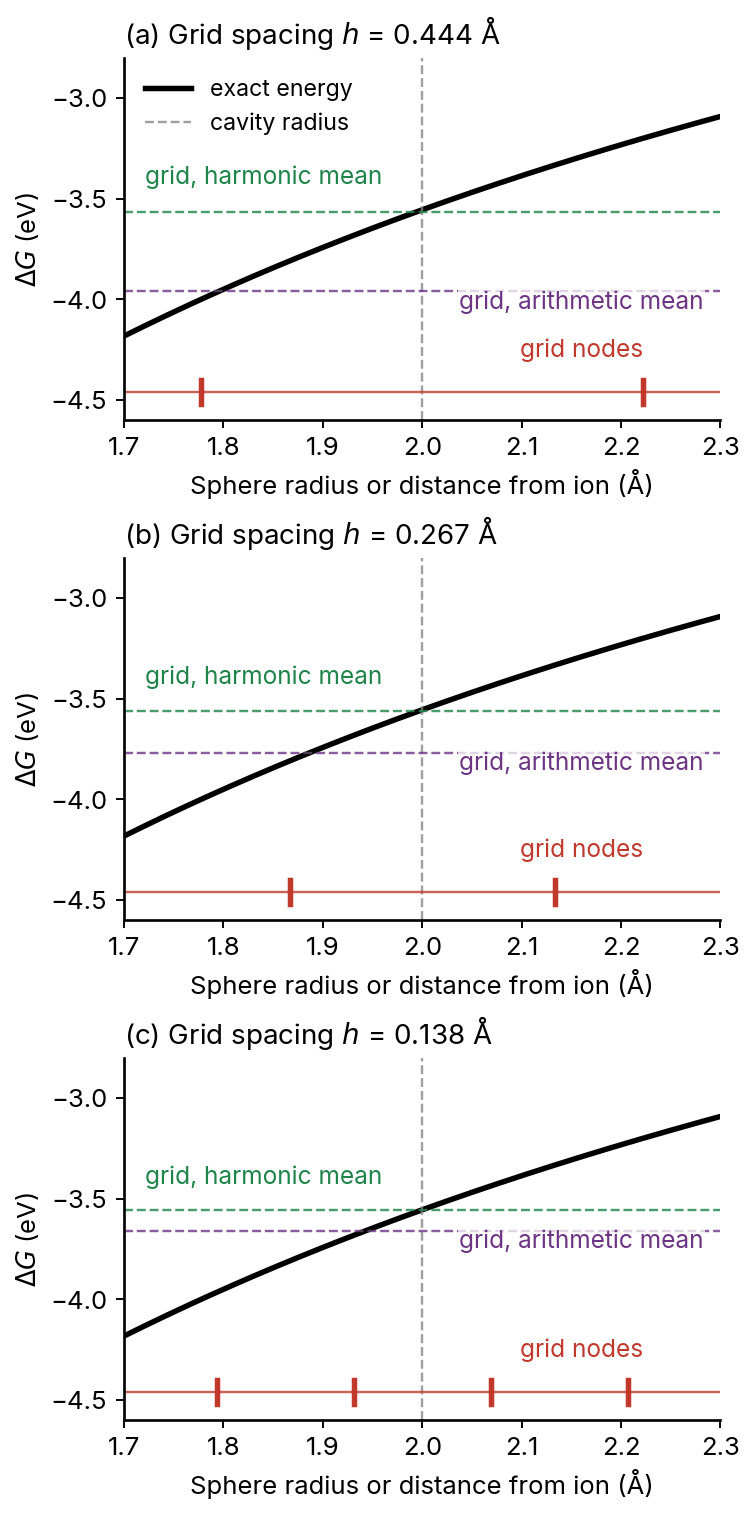

**Panel (a), black curve.** This is the exact solvation energy $\Delta G$ of a model ion: a unit point charge at the centre of a sharp-edged spherical cavity, with a solvent of permittivity 80 outside. The energy varies as one over the cavity radius, so the curve also works backwards: give it an energy and it returns a radius.

**Panel (a), where purple meets black.** The dashed energies come from solving the Poisson equation on a cubic grid, with and without solvent, and subtracting. Go straight down from this crossing to the radius axis. That is the size of cavity the arithmetic-mean grid has effectively simulated. Its distance from the grey line, $\delta$, is how far the solvent has crept inwards.

**Panel (a), the two red ticks.** These are neighbouring nodes on a grid axis through the ion, and the true boundary lies halfway between them. Along this link, vacuum and solvent act like resistors in series. In units of the grid spacing $h$, the resistance should be $0.5+0.5/80\approx0.51$. The arithmetic mean permittivity, 40.5, gives only $1/40.5\approx0.025$. The vacuum half has almost vanished, as if solvent began near the inner node. Compare that tick with the radius you just found. Links off the axis are cut at other fractions, so the match need not be exact.

**Panel (b), the same crossing.** The nodes have closed in on the boundary, and the crossing has moved with them. Measure $\delta$ again and divide by $h$.

**Panel (c), the same crossing.** Here too $\delta/h$ lies between 0.4 and 0.5. Refining the grid shrinks the misplaced layer but leaves it roughly the same fraction of a cell.

**Panel (c), the gap between purple and green at the grey line.** How fine a grid would bring the purple energy within 1% of the exact one? Since energy goes as one over radius, a 1% error allows a 1% shift in radius:

$$\delta\approx0.01\times2.0\ \text{Å}=0.02\ \text{Å}.$$

If the ratio from the three panels persists,

$$h\approx\frac{0.02\ \text{Å}}{0.4\text{ to }0.5}\approx0.04\text{ to }0.05\ \text{Å}.$$

The 8 Å box used here would need 160 to 200 cells along each edge; panel (c) has 58. Treat this as a rough budget, because the error falls unevenly from grid to grid.

**Back to panel (a), where green meets black.** The harmonic mean adds the resistances correctly, and on this coarsest grid, with 18 cells per edge, it already meets the 1% target. It owes this to the centred charge, whose field crosses the boundary at right angles. An off-centre charge also drives field along the boundary, where permittivities should be averaged arithmetically, so the accuracy seen here can't be assumed for a molecule.